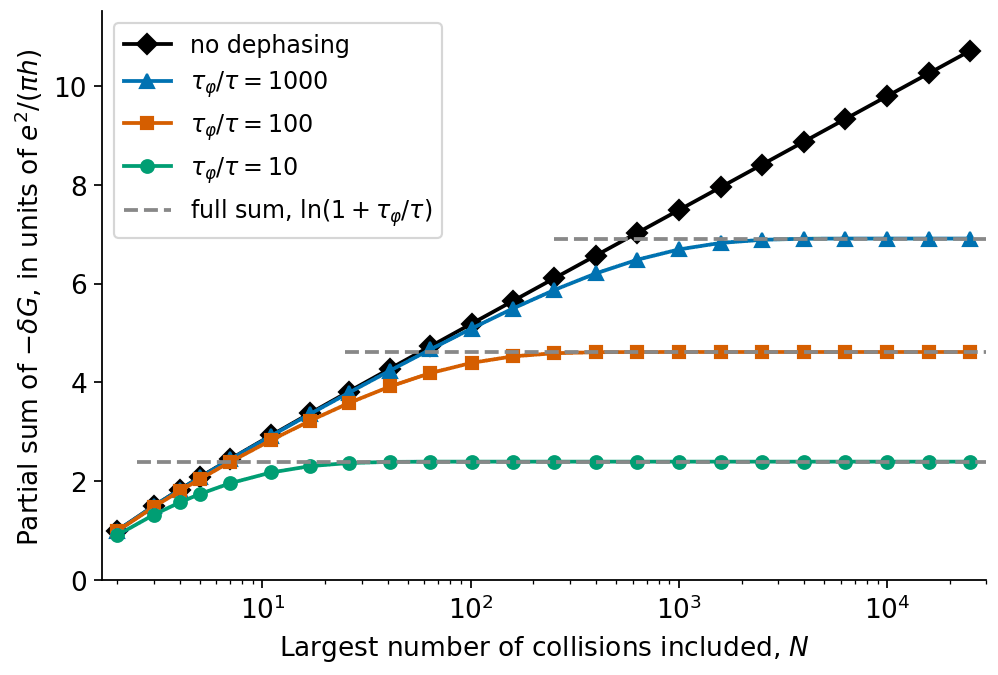

**Figure 1.** Convergence of the weak-localization correction $\delta G$ to the sheet conductance of a disordered two-dimensional metal. Closed electron paths with 2 to $N$ impurity collisions are summed; $\tau$ is the mean time between collisions and $\tau_\varphi$ the time over which phase memory is lost. Symbols: calculated partial sums, joined to guide the eye. Dashed lines: sums with no upper limit on the number of collisions. $e$ is the elementary charge and $h$ Planck's constant. The model assumes independent electrons, no magnetic field and negligible spin-orbit scattering.

An electron wave that travels round a closed path interferes constructively with its twin travelling the opposite way, which lowers the conductance. Without dephasing, paths with $n$ collisions contribute $1/(n-1)$ in the units of Fig. 1. The terms shrink, but each decade of $n$ holds ten times as many of them as the last. The black curve therefore becomes straight on the logarithmic axis: from $N=10^2$ to $10^4$ it climbs from about 5.2 to 9.8, or 2.3 per decade, which is $\ln 10$. It never levels off. Dephasing supplies the missing limit by multiplying each term by $(1+\tau/\tau_\varphi)^{-(n-1)}$, and neighbouring dashed lines are separated by nearly the same step as one decade of the black curve.

The cutoff $N$ is a numerical setting and should leave no trace in the result. Near $N=10$ it does: the blue and orange curves almost coincide, although their coherence times differ tenfold. Stopping at $N=\tau_\varphi/\tau$ is still too early. There, each coloured curve lies between 0.2 and 0.3 below its dashed line, a loss of about 11% of the full sum for green but only 3% for blue. At $N\approx4\,\tau_\varphi/\tau$ the gap is no longer visible, so the number of terms needed grows in proportion to $\tau_\varphi$, while the answer grows only as its logarithm. Starting the sum at two collisions is a prescription for the shortest loops; it affects the heights of the plateaus, but hardly their spacing when $\tau_\varphi\gg\tau$.